# Slow damping of fast reaction modes by the trapezoidal rule

Dear colleague,

A simulated anneal can show free-vacancy concentrations that jump up and down from one time step to the next, and even turn negative, although the rate equations behind it relax smoothly. The time integrator can produce this by itself. Let $z$ be the reaction rate times the time step. For large $z$ the trapezoidal rule flips the sign of a fast reaction mode at every step and needs about $(z/4)\ln(1/\varepsilon)$ steps to shrink it by a factor $\varepsilon$. Backward Euler divides the same mode by $1+z$ at every step, without a change of sign. Here is the derivation for arsenic-vacancy pairing.

## Premises

Consider one grid node in arsenic-doped silicon and the reaction

$$\mathrm{As}+\mathrm{V}\rightleftharpoons \mathrm{AsV}.$$

Let $A$, $V$ and $P$ be the concentrations of unpaired arsenic, free vacancies and pairs. I assume the following.

1. Pairs form at the rate $k_f A V$ and dissociate at the rate $k_r P$, per unit volume and time.
2. Arsenic acts as a reservoir, so $A$ is constant.
3. The temperature is constant over the segment considered, so $k_f$ and $k_r$ are constant.
4. Transport, other reactions and charge states are left out of the model.
5. The time step $\Delta t$ is constant, and each implicit equation is solved exactly.

With $a=k_fA>0$ and $b=k_r>0$, the rate equations are

$$\frac{dV}{dt}=-aV+bP,\qquad \frac{dP}{dt}=aV-bP .$$

## The fast mode

Adding the two equations gives $d(V+P)/dt=0$. The total vacancy concentration $V_T=V+P$ is therefore conserved. Inserting $V=V_T-P$ into the second equation gives

$$\frac{dP}{dt}=aV_T-(a+b)P=-\lambda\,(P-P_{\rm eq}),\qquad \lambda=a+b,\qquad P_{\rm eq}=\frac{a}{\lambda}V_T .$$

The deviation from equilibrium, $u=P-P_{\rm eq}$, thus obeys

$$\frac{du}{dt}=-\lambda u,\qquad u(t)=u(0)\,e^{-\lambda t}.$$

This is the reaction mode. Over one step the true solution is multiplied by $e^{-z}$, where

$$z=\lambda\,\Delta t .$$

The factor is positive, so the true deviation keeps its sign.

## What the two integrators do to it

Both integrators conserve $V+P$: in each of them the increments of $V$ and $P$ are built from the right-hand sides of the rate equations, and these add up to zero. The substitution $V=V_T-P$ therefore holds at every discrete step too, and one equation for $u_n$ is enough.

**Trapezoidal rule.** The slope is the average of its values at the two ends of the step:

$$u_{n+1}=u_n-\frac{z}{2}\,(u_n+u_{n+1}).$$

Collecting $u_{n+1}$ on the left gives $(1+z/2)\,u_{n+1}=(1-z/2)\,u_n$, hence

$$u_{n+1}=R\,u_n,\qquad R=\frac{1-z/2}{1+z/2}=-1+\frac{4}{z+2}.$$

The last form follows from $(2-z)/(2+z)=\left[-(2+z)+4\right]/(2+z)$. It shows three things:

- $|R|<1$ for every $z>0$, so the deviation decays.
- $R<0$ for $z>2$, so the deviation changes sign at every step. This is the ringing.
- $R\to-1$ as $z\to\infty$, so a faster reaction rings for more steps once $z>2$.

**Backward Euler.** The slope is taken at the end of the step:

$$u_{n+1}=u_n-z\,u_{n+1}\quad\Longrightarrow\quad u_{n+1}=\frac{u_n}{1+z}.$$

This factor is positive and tends to zero as $z\to\infty$. There is no ringing, and a faster reaction is damped more strongly per step.

## Counting the steps

Take $z>2$ and ask for $|u_n|\le\varepsilon|u_0|$ with $0<\varepsilon<1$. Since $u_n=R^n u_0$, the condition is $|R|^n\le\varepsilon$. Taking logarithms, and noting that $\ln|R|$ is negative, we get

$$n\ \ge\ \nu(\varepsilon)=\frac{\ln(1/\varepsilon)}{\ln(1/|R|)} .$$

The required number of steps is $\nu$ rounded up to a whole number.

To evaluate the denominator, set $x=2/z$, so that $0<x<1$. Then

$$\ln\frac{1}{|R|}=\ln\frac{z+2}{z-2}=\ln\frac{1+x}{1-x}=2\,\mathrm{artanh}\,x=2\int_0^x\frac{ds}{1-s^2}.$$

For $0<s<x$ the integrand lies between $1$ and $1/(1-x^2)$. Integrating these bounds gives

$$2x<\ln\frac{1}{|R|}<\frac{2x}{1-x^2}.$$

Dividing $\ln(1/\varepsilon)$ by each member reverses the inequalities. With $1/(2x)=z/4$ and $x^2=4/z^2$ the result is

$$\left(1-\frac{4}{z^2}\right)\frac z4\ln\frac1\varepsilon\;<\;\nu(\varepsilon)\;<\;\frac z4\ln\frac1\varepsilon .$$

Hence, for $z\gg1$,

$$\boxed{\;\nu(\varepsilon)\simeq\frac z4\,\ln\frac1\varepsilon\;}$$

and this estimate is too large by less than the fraction $4/z^2$ of itself.

For backward Euler, the condition $(1+z)^{-n}\le\varepsilon$ gives

$$n\ \ge\ \nu_B(\varepsilon)=\frac{\ln(1/\varepsilon)}{\ln(1+z)} .$$

The step count of the trapezoidal rule grows in proportion to $z$, whereas that of backward Euler falls as $z$ grows.

$z$ is varied in the plot from just above 2 upward, at fixed $\varepsilon=$ 0.001, and the curves give $\nu$, its estimate and $\nu_B$ before rounding up. The trapezoidal count starts below the estimate and merges with it as $z$ grows. Backward Euler needs more steps than the trapezoidal rule only at the left end, and far fewer at large $z$.

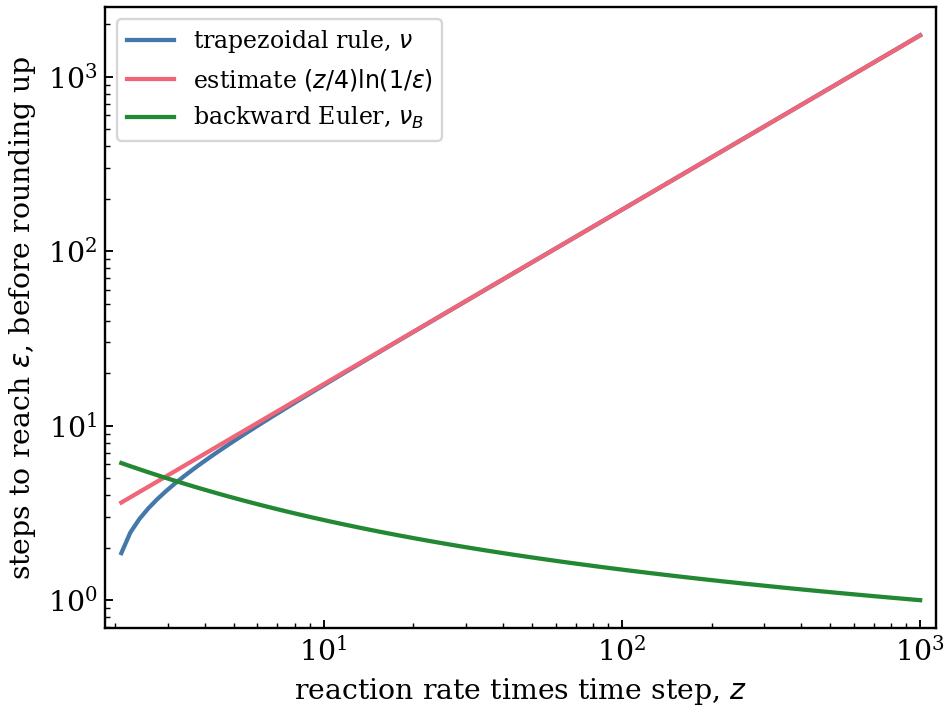

The ringing also has a duration on the simulated clock. Multiplying the boxed result by $\Delta t$ gives

$$t_{\rm ring}\simeq\frac{\lambda\,\Delta t^2}{4}\ln\frac1\varepsilon .$$

The true mode needs the time $\ln(1/\varepsilon)/\lambda$ for the same reduction. The numerical relaxation is thus slower than the true one by a factor of about $z^2/4$. Halving the time step, while $z$ stays large, halves the number of ringing steps and cuts their duration to a quarter. 

## When free vacancies turn negative

Suppose the segment starts with all vacancies free: $P_0=0$ and $u_0=-P_{\rm eq}=-(a/\lambda)V_T$. From $V_n=V_T-P_{\rm eq}-u_n$ and $V_T-P_{\rm eq}=(b/\lambda)V_T$, the trapezoidal rule gives

$$\frac{V_n}{V_T}=\frac{b+a\,R^n}{a+b}.$$

For $z>2$ and even $n$ this is positive. For odd $n$ it equals $(b-a|R|^n)/(a+b)$, which is negative as long as $|R|^n>b/a$. If $a>b$, this is the counting problem above with $\varepsilon=b/a$. Negative values therefore occur at the odd steps with

$$n<\nu(b/a)\simeq\frac z4\ln\frac ab .$$

If the pairs are so weakly bound that $a\le b$, the set of such steps is empty, because $|R|^n<1\le b/a$ for every $n\ge1$.

Backward Euler replaces $R^n$ by $(1+z)^{-n}$, and every $V_n$ is positive. One can also take $m$ backward Euler steps first and continue with the trapezoidal rule. After $n$ further steps,

$$\frac{V_{m+n}}{V_T}=\frac{b+a\,R^n(1+z)^{-m}}{a+b}.$$

Since $|R|^n\le1$, this cannot be negative if $a/b\le(1+z)^m$. Likewise the deviation stays below $\varepsilon|u_0|$ from step $m$ onward if $(1+z)^{-m}\le\varepsilon$.

## A spike anneal at 1050 °C

Take an isothermal segment at the peak of the spike, 1050 °C or 1323.15 K, with $z=$ 100 and a target reduction $\varepsilon=$ 0.001. For the model I assume a time step of 0.1 ms, which implies $\lambda=z/\Delta t=$ 1.00 × 10⁶ s⁻¹.

The ratio of the pairing and dissociation rates follows from an assumed mass-action law,

$$\frac ab=\frac{A}{C_0}\,\exp\!\left(\frac{E_b}{k_BT}\right),$$

with an assumed unpaired arsenic concentration $A=$ 10²⁰ cm⁻³, an assumed prefactor $C_0=$ 5 × 10²² cm⁻³ and an assumed binding energy $E_b=$ 1.0 eV. This gives $a/b=$ 12.9. The numbers below are those of this model.

**Damping.** The trapezoidal factor is $R=$ −0.9608. The estimate $(z/4)\ln(1/\varepsilon)$ gives 172.7 steps, and the full logarithm gives 172.7. Rounded up, the two integrators compare as follows.

| Integrator | Factor per step | Steps to reach $\varepsilon$ |
|---|---|---|
| Trapezoidal rule | −0.9608 | 173 |
| Backward Euler | 0.00990 | 2 |

On the simulated clock the trapezoidal ringing takes 17.3 ms to fall to $\varepsilon$. The true mode takes 0.00691 ms.

**Negative vacancies.** Starting with all vacancies free, the first trapezoidal step returns $V_1/V_T=$ −0.820, while the equilibrium value is 0.0720. The free-vacancy concentration is negative at every odd step up to and including step 63.

**Cure.** Here $a/b<1+z$, so a single backward Euler step at the start of the segment keeps all later free-vacancy concentrations positive. Taking 2 such steps brings the deviation below $\varepsilon|u_0|$, and the trapezoidal steps that follow keep it there.